# Low injection in the anode and the plasma slope reversal

A lightly doped anode can make the electron–hole plasma of a p-i-n diode rise, rather than fall, with distance from the anode. The usual slope condition assumes that few electrons enter the anode compared with its doping. This guide drops that assumption and asks two questions: does the slope change, and does the reversal point move?

## 1. The slope condition

Let $x$ point from anode to cathode, with the anode junction at $x=0$. The forward current density $J$ is positive along $+x$, and $q$ is the positive elementary charge. In the plasma, take $n=p$, constant mobilities $\mu_n,\mu_p$ and the Einstein relation $D_{n,p}=\mu_{n,p}k_BT/q$. The currents are

$$J_n=q\mu_n nE+qD_n\frac{dn}{dx},\qquad J_p=q\mu_p nE-qD_p\frac{dn}{dx}.$$

Adding them gives $J$. Eliminating the field $E$ between $J$ and $J_n$ gives

$$J_n=fJ+qD_a\frac{dn}{dx},\qquad f=\frac{\mu_n}{\mu_n+\mu_p},\qquad D_a=\frac{2D_nD_p}{D_n+D_p}.$$

Here $fJ$ is the ambipolar electron share. Electrons leaking into the anode move along $-x$, so they carry a positive $J_n$. If the leakage obeys $J_n(0)=qh_pn^2$, where $n$ now denotes the plasma density at $x=0$, then

$$qD_a\frac{dn}{dx}\bigg|_0=S_0,\qquad S_0=qh_pn^2-fJ.$$

The plasma rises away from the anode when $qh_pn^2>fJ$.

**Predict.** Which part of this derivation depends on the anode doping?

The plasma transport equations do not contain it. It enters through the leakage law $qh_pn^2$, and that is where the assumption sits.

## 2. Where low injection enters

Model the anode as a uniform layer of acceptor density $N_A$ and thickness $W$, with these premises:

- the acceptors are fully ionised, and the layer is quasi-neutral, so $p=N_A+m$ for electron density $m$;
- there is no recombination in the layer or in the junction, so $J_n$ and $J_p$ are constant across both;
- the metal contact at $x=-W$ holds $m=0$, the small equilibrium electron density being set to zero;
- carriers obey Boltzmann statistics, the band gap and mobilities are the same on both sides, and the quasi-Fermi levels are flat across the junction.

The last premise makes the product of electron and hole densities equal on the two sides of the junction. With $m_0$ the electron density at the anode side,

$$m_0(N_A+m_0)=n^2.$$

Low injection means $m_0\ll N_A$. Then $m_0\approx n^2/N_A$, and electron diffusion through the layer gives

$$J_n\approx\frac{qD_nm_0}{W}\approx qh_pn^2,\qquad h_p=\frac{D_n}{N_AW}.$$

Two simplifications were made here: $m_0$ was dropped beside $N_A$ in the density product, and electron drift in the anode was dropped beside diffusion.

**Predict.** If $m_0$ is kept, does the leakage rise or fall?

The density product alone lowers $m_0$ below $n^2/N_A$, which lowers the leakage. The electric field in the anode also acts on the electrons, so it has to be included before the sign is known.

## 3. Keeping the anode field

The hole current in the anode fixes the field:

$$E=\frac{J_p+qD_p\,dm/dx}{q\mu_p(N_A+m)}.$$

Put this into the electron current and write $b=\mu_n/\mu_p$. Since $bD_p=D_n$,

$$J_n(N_A+m)-b\,mJ_p=qD_n(N_A+2m)\frac{dm}{dx}.$$

Now define $u=m/N_A$, $s=m_0/N_A$ and

$$c=1-\frac{bJ_p}{J_n}.$$

Separating variables and integrating from the contact to the junction gives

$$J_n=qh_pN_A^2\int_0^s\frac{1+2u}{1+cu}\,du,\qquad s(1+s)=r,\qquad r=\frac{n^2}{N_A^2}.$$

This replaces the low-injection leakage law. The current $J_n$ also appears inside $c$, so the equation is implicit.

The division by $J_n$ is allowed. At the contact, $qD_n\,dm/dx=J_n$, and $m$ must rise from zero, so $J_n$ cannot be negative. If $J_n$ were zero, the equation starting from $m=0$ would keep $m=0$ throughout. Thus $J_n>0$. The factor $1+cu$ starts at one and stays positive up to $u=s$, because a zero would be a stationary density that the solution could not reach in a finite thickness.

## 4. The first correction

Expand the integral for small $s$ with $J/(qh_pn^2)$ held fixed:

$$\int_0^s\frac{1+2u}{1+cu}\,du=s+\left(1-\frac c2\right)s^2+O(s^3)=r-\frac c2r^2+O(r^3).$$

The second form uses $s+s^2=r$. Therefore

$$J_n=qh_pn^2\left[1-\frac{cr}{2}+O(r^2)\right].$$

The correction has three parts, which can be read from $s=r-r^2+O(r^3)$ and $2-c=1+bJ_p/J_n$:

| Origin | Relative change of leakage |
|---|---|
| density product at the junction | $-r$ |
| field that accompanies the density gradient | $+r/2$ |
| field that drives the hole current | $+(r/2)\,bJ_p/J_n$ |

**Predict.** Can the three parts cancel, and if so, at what electron current?

They cancel when $c=0$, that is, when $J_n=bJ_p$. Since $J_n+J_p=J$, this means

$$J_n=\frac{b}{1+b}J=fJ.$$

That is the ambipolar share, at which the plasma slope vanishes. To see the link directly, let $S=J_n-fJ=qD_a\,dn/dx|_0$ be the corrected slope term. The definition of $c$ gives

$$cJ_n=(1+b)J_n-bJ=(1+b)S.$$

In the correction term, $S$ may be replaced by $S_0$ at this order. The result is

$$\boxed{\,qD_a\frac{dn}{dx}\bigg|_0=\left(qh_pn^2-fJ\right)\left[1-\frac{1+b}{2}\,\frac{n^2}{N_A^2}+O\!\left(\frac{n^4}{N_A^4}\right)\right]\,}$$

The first correction reduces the magnitude of the slope, whichever sign the slope has.

## 5. Does the reversal point move?

**Predict.** The first correction vanishes at the reversal. Will higher orders shift it?

Return to the full integral. At $c=0$ it equals $s+s^2=r$, so $J_n=qh_pn^2$ without any expansion. Away from $c=0$ there are two cases:

- If $S>0$, then $c>0$ and the integral is smaller than $r$. Hence $fJ<J_n<qh_pn^2$, which gives $0<S<S_0$.
- If $S<0$, then $c<0$ and the integral is larger than $r$. Hence $qh_pn^2<J_n<fJ$, which gives $S_0<S<0$.

So $S$ and $S_0$ have the same sign. Under the premises of Section 2, the reversal condition

$$qh_pn^2=fJ$$

holds at any injection level in the anode. Low injection is needed for the size of the slope, but not for its sign.

## 6. Size in an emitter-controlled diode

Take a model silicon emitter-controlled diode at 300 K. Its assumed parameters are $\mu_n=$ 1000 cm²/(V s), $\mu_p=$ 400 cm²/(V s), an anode doping of 10¹⁷ cm⁻³ and an anode dose $N_AW$ of 10¹³ cm⁻². The anode is then 1.00 µm thick, and $h_p=$ 2.59 × 10⁻¹² cm⁴/s.

Let the plasma density at the anode edge be 2 × 10¹⁶ cm⁻³ and the current density 200 A/cm². The low-injection formula gives:

- leakage $qh_pn^2=$ 166 A/cm²;
- ambipolar share $fJ=$ 143 A/cm²;
- slope term $S_0=$ 22.8 A/cm², or $dn/dx=$ 9.64 × 10¹⁸ cm⁻⁴.

The leakage exceeds the share, so the plasma rises away from the anode.

**Predict.** Here $r=$ 0.040. Will the slope change by the same fraction as the leakage?

To first order the leakage falls by 0.96 %, while the slope falls by 7.0 %. The slope is more sensitive because it is the difference between the leakage and the share, and this difference is smaller than the leakage itself. The corrected slope is 8.97 × 10¹⁸ cm⁻⁴. Solving the full implicit equation gives 9.03 × 10¹⁸ cm⁻⁴.

Next, vary the doping over the assumed values 2 × 10¹⁷, 10¹⁷ and 5 × 10¹⁶ cm⁻³, but keep the dose $N_AW$ fixed. This leaves $h_p$ and $S_0$ unchanged, so the table isolates the effect of the injection level.

| $N_A$ (cm⁻³) | $W$ (µm) | $r$ | Slope reduction, first order (%) | Slope reduction, full equation (%) |
|---|---|---|---|---|
| 2 × 10¹⁷ | 0.50 | 0.010 | 1.75 | 1.71 |
| 10¹⁷ | 1.00 | 0.040 | 7 | 6.37 |
| 5 × 10¹⁶ | 2.00 | 0.16 | 28 | 20.2 |

At fixed dose, halving $N_A$ multiplies the first-order reduction by four. In all three rows the first-order term overstates the reduction found from the full equation.

**Predict.** Return to the middle row and raise the current to 300 A/cm² at the same edge density. What happens to the slope, and to its correction?

The reversal lies at $J=qh_pn^2/f=$ 232 A/cm², so the slope is now negative. The low-injection value of the slope term is −48.6 A/cm², the first-order value is −45.2 A/cm² and the full value is −45.5 A/cm². The correction again brings the slope closer to zero: the leakage has increased this time, because the field terms outweigh the density-product term.

Does the reversal current stay in place when the anode is doped still more lightly? The plot shows the slope term against $J$ from the low-injection formula and from the full equation for $N_A=$ 5 × 10¹⁶ and 2 × 10¹⁶ cm⁻³, with the edge density held at 2 × 10¹⁶ cm⁻³ and the dose $N_AW$ at 10¹³ cm⁻². Lighter doping flattens the curve, but all three curves cross zero at the same current, 232 A/cm².

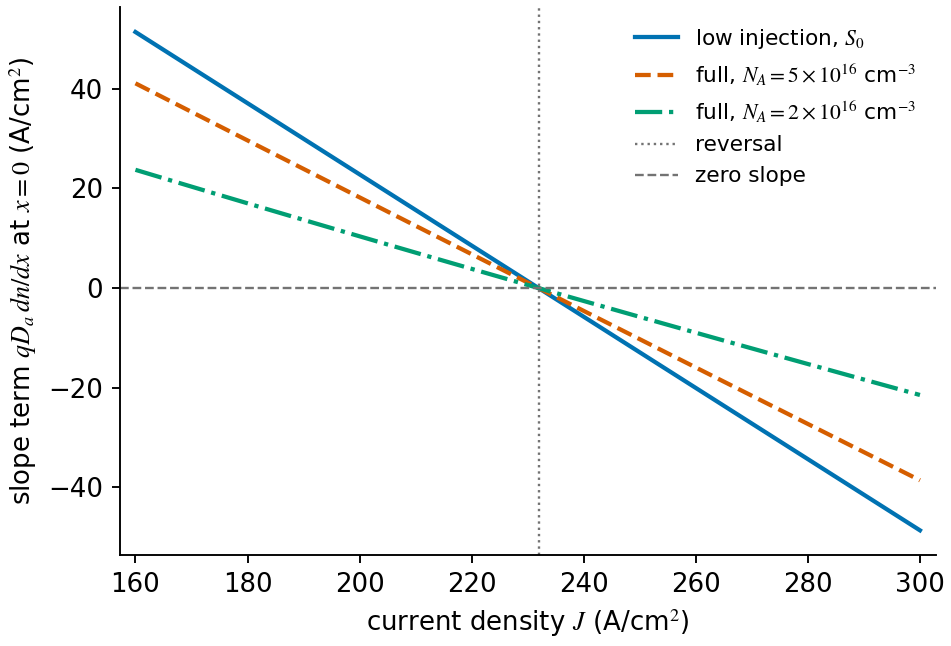

For this model diode, then, low injection can be dropped without recalculating the reversal current. The plasma gradient on either side of it does need the factor $1-(1+b)n^2/(2N_A^2)$ at first order.